# When equal exposures give unequal oxide depths

**Student:** Exposure is pressure times time, $E=Pt$. If I halve the pressure of the water vapour and double the time, the same number of molecules strikes the wafer. The oxide must come out equally thick.

**Lecturer:** That counts arrivals at the outer surface. Suppose instead that growth is limited by diffusion through the oxide. The supply is then set by the concentration dissolved just inside that surface, so we need to know how this concentration depends on pressure. Let me write

$$C_s=C_0\left(\frac{P}{P_0}\right)^n ,$$

where $C_0$ is the dissolved concentration at the reference pressure $P_0$. The claim is that the oxide thickness $X$ obeys

$$X=\sqrt{\frac{2DC_0}{N}}\left(\frac{P}{P_0}\right)^{n/2}t^{1/2}
=\sqrt{\frac{2DC_0E}{NP_0}}\left(\frac{P}{P_0}\right)^{(n-1)/2}.$$

At fixed $E$ the pressure drops out if $n=1$, and for no other $n$.

**Student:** Define the symbols before you use them against me.

**Lecturer:** The film is flat, and $x$ runs from its outer surface at $x=0$ to the silicon interface at $x=X(t)$, with $X(0)=0$. The coordinate is fixed to the oxide, so new oxide is added at $x=X$. The diffusivity $D$ of the dissolved reactant is constant, as are temperature and pressure during a run. The outer surface is in equilibrium with the gas, so $C(0,t)=C_s$. The interface consumes every particle that reaches it, so $C(X,t)=0$. Finally, $N$ is the number of dissolved particles consumed per volume of oxide formed. With water, each $\mathrm{SiO_2}$ unit formed from silicon consumes two $\mathrm{H_2O}$ molecules and releases two $\mathrm{H_2}$ molecules, so $N$ is twice the number density of $\mathrm{SiO_2}$ units. The hydrogen is taken to leave without affecting the transport of water.

**Student:** And where does $n$ come from? It looks like a fitting parameter.

**Lecturer:** From the dissolution equilibrium, for an ideal gas and a dilute solution. Water that dissolves as intact molecules follows $\mathrm{H_2O(gas)}\rightleftharpoons\mathrm{H_2O(dissolved)}$. Mass action makes $C_s/P$ constant, so $n=1$. A diatomic gas that dissolves as separate atoms follows $\mathrm{A_2(gas)}\rightleftharpoons\mathrm{A(dissolved)}+\mathrm{A(dissolved)}$. Mass action then makes $C_s^2/P$ constant, so $n=1/2$. In that case $C$, $D$ and $N$ refer to atoms.

## First derivation: steady flux through a growing film

**Lecturer:** Take the concentration profile to be steady at each instantaneous thickness. Then $\partial^2C/\partial x^2=0$, and the two boundary values give

$$C(x)=C_s\left(1-\frac{x}{X}\right),\qquad J=-D\frac{\partial C}{\partial x}=\frac{DC_s}{X}.$$

Forming a thickness $dX$ consumes $N\,dX$ particles per area, and the flux delivers $J\,dt$. Hence

$$N\frac{dX}{dt}=\frac{DC_s}{X}
\quad\Rightarrow\quad
\int_0^X X'\,dX'=\frac{DC_s}{N}\int_0^t dt'
\quad\Rightarrow\quad
X^2=\frac{2DC_st}{N}.$$

Insert $C_s=C_0(P/P_0)^n$ and $t=E/P$:

$$X^2=\frac{2DC_0}{N}\left(\frac{P}{P_0}\right)^n\frac{E}{P}
=\frac{2DC_0E}{NP_0}\left(\frac{P}{P_0}\right)^{n-1}.$$

The square root is the claim. For $n=1/2$ it gives $X\propto P^{1/4}t^{1/2}$, or $X\propto E^{1/2}P^{-1/4}$ at fixed exposure.

**Student:** I object to the first line. The interface moves, so the profile changes all the time. You can't call it steady and then let the film grow.

**Lecturer:** Then let us drop that step and derive the law without choosing a profile.

## Second derivation: first moment of the diffusion equation

**Lecturer:** Keep the time derivative:

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2},\qquad 0<x<X(t).$$

Particle balance at the interface reads

$$N\frac{dX}{dt}=-D\left.\frac{\partial C}{\partial x}\right|_{x=X}.$$

Define the first moment of the dissolved reactant,

$$M(t)=\int_0^{X(t)}x\,C(x,t)\,dx .$$

**Student:** Its upper limit moves. Differentiating it gives an extra term.

**Lecturer:** The extra term is $X\,C(X,t)\,dX/dt$, and it vanishes because $C(X,t)=0$. What remains is integrated by parts:

$$\frac{dM}{dt}=D\int_0^X x\frac{\partial^2C}{\partial x^2}dx
=D\left[x\frac{\partial C}{\partial x}-C\right]_0^X
=DX\left.\frac{\partial C}{\partial x}\right|_{x=X}+DC_s .$$

The interface balance turns the first term into $-NX\,dX/dt$. Integration from $t=0$, where $X=M=0$, gives

$$\frac{N X^2}{2}+M=DC_st .$$

**Student:** You still need the profile to find $M$.

**Lecturer:** Bounds on it are enough. By the maximum principle, the bounded solution lies between its boundary values, $0\le C\le C_s$. Therefore $0\le M\le C_sX^2/2$, and

$$\frac{2DC_st}{N+C_s}\le X^2\le\frac{2DC_st}{N}.$$

Divide by the right-hand side:

$$\frac{1}{1+C_s/N}\le\frac{N X^2}{2DC_st}\le 1 .$$

As $C_s/N\to0$, both bounds tend to 1, so $X^2\to 2DC_st/N$. With $C_s=C_0(P/P_0)^n$ and $t=E/P$, this limit is

$$X=\sqrt{\frac{2DC_0E}{NP_0}}\left(\frac{P}{P_0}\right)^{(n-1)/2}.$$

## What each route assumes

**Student:** So did the second route prove the steady profile, or merely avoid it?

**Lecturer:** It avoided it. Both routes share the premises stated at the start: a flat film of zero initial thickness, constant $D$, equilibrium at the outer surface, complete consumption at the interface and constant pressure during the run. They differ in the following points.

- **The first route** assumes a steady profile at each thickness. This fixes the flux and leads to an ordinary differential equation.
- **The second route** keeps the full time dependence and assumes no profile. It uses the maximum principle and reaches the square-root law in the dilute limit $C_s/N\to0$. At finite $C_s/N$ it gives bounds.

**Student:** Then for water at finite concentration, reciprocity is guaranteed only within those bounds.

**Lecturer:** Yes. The bounds also tell us how far two runs can differ, so let us put in numbers.

## Two runs with the same exposure

**Lecturer:** Take a model oxide on silicon with assumed $D=$ 6 × 10⁻¹⁰ cm²/s, an assumed dissolved concentration $C_0=$ 3 × 10¹⁹ cm⁻³ at $P_0=$ 100 kPa, and an assumed density of 2.2 × 10²² $\mathrm{SiO_2}$ units per cm³. Then $N=$ 4.40 × 10²² cm⁻³. For comparison, take a model diatomic gas that dissolves as atoms, with the same assumed values of $D$, $C_0$ and $N$. Both runs have $E=$ 48000 kPa s. The square-root law gives:

| Run | $P$ (kPa) | $t$ (s) | $X$ (nm), water, $n=1$ | $X$ (nm), model diatomic gas, $n=1/2$ |
|---|---|---|---|---|
| Low pressure | 5 | 9600 | 198 | 419 |
| High pressure | 80 | 600 | 198 | 210 |

**Student:** The water column agrees with me.

**Lecturer:** It does, because $n=1$ makes $C_st$ proportional to $Pt$. The same argument about arrivals would apply to the diatomic gas, and there it fails. The pressure rises by a factor of 16, and at equal exposure the depth falls by the fourth root of that factor, to half.

Pressure $P$ is varied in the plot at the fixed exposure $E=$ 48000 kPa s, with the square-root law and the same $D$, $C_0$ and $N$ for both gases. The thickness for water stays constant, while that for the diatomic gas falls all the way. The curves cross at $P_0=$ 100 kPa, where both gases have the dissolved concentration $C_0$.

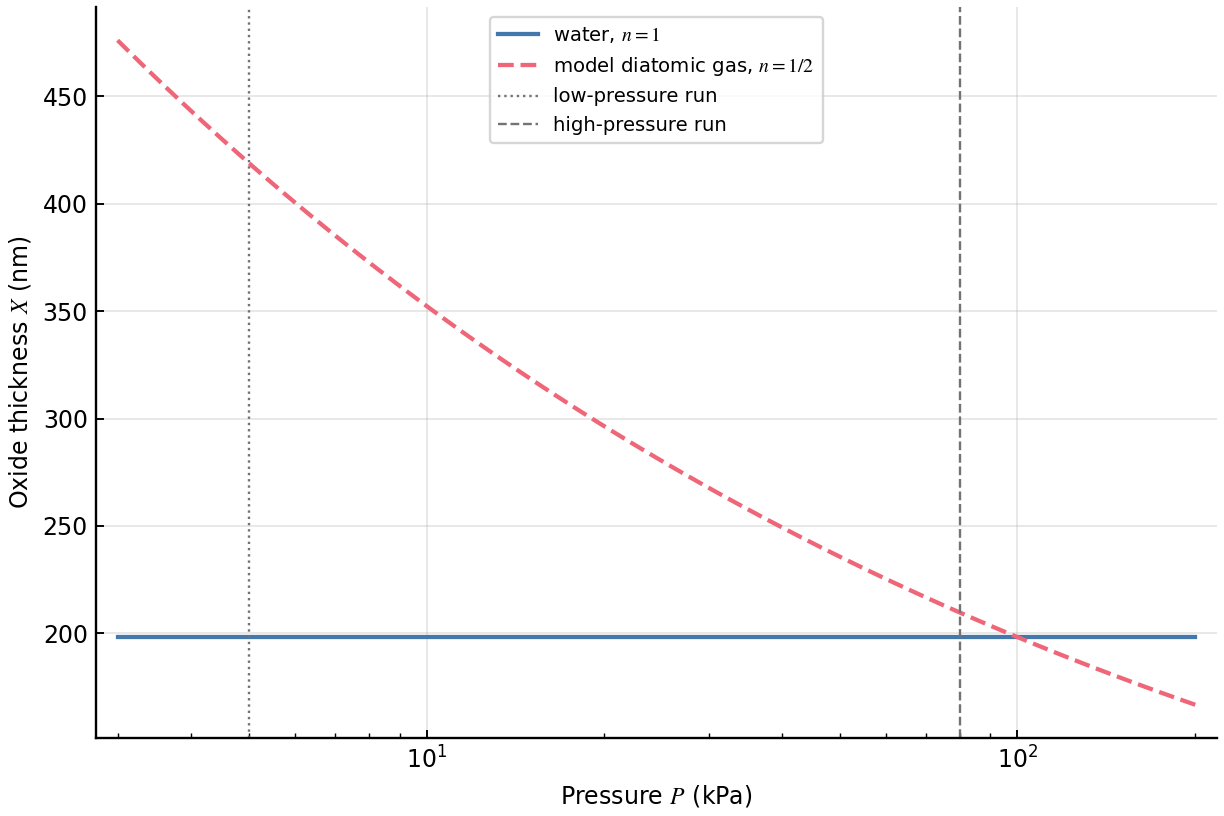

**Student:** And the bounds for water?

**Lecturer:** The larger value of $C_s/N$ belongs to the high-pressure run and is 5.45 × 10⁻⁴. Write $s$ for it and $X_0$ for the common thickness in the water column. Both thicknesses from the full diffusion equation lie between $X_0/\sqrt{1+s}$ and $X_0$. Since $1/\sqrt{1+s}\ge1-s/2$, they differ by at most $sX_0/2=$ 0.054 nm in this model.

**Student:** Suppose I don't know how the gas dissolves. Can two such runs tell me?

**Lecturer:** Under the premises of the square-root law, yes. Let the runs have equal exposure, different pressures $P_1$ and $P_2$, and depths $X_1$ and $X_2$. The common prefactor cancels in the ratio of depths, and taking logarithms gives

$$n=1+\frac{2\ln(X_2/X_1)}{\ln(P_2/P_1)} .$$

Equal depths give $n=1$, and exposure alone then fixes the depth. For the diatomic column, the logarithm of the depth ratio is $-1/4$ of the logarithm of the pressure ratio, which returns $n=1/2$. Pressure and time must then be specified separately.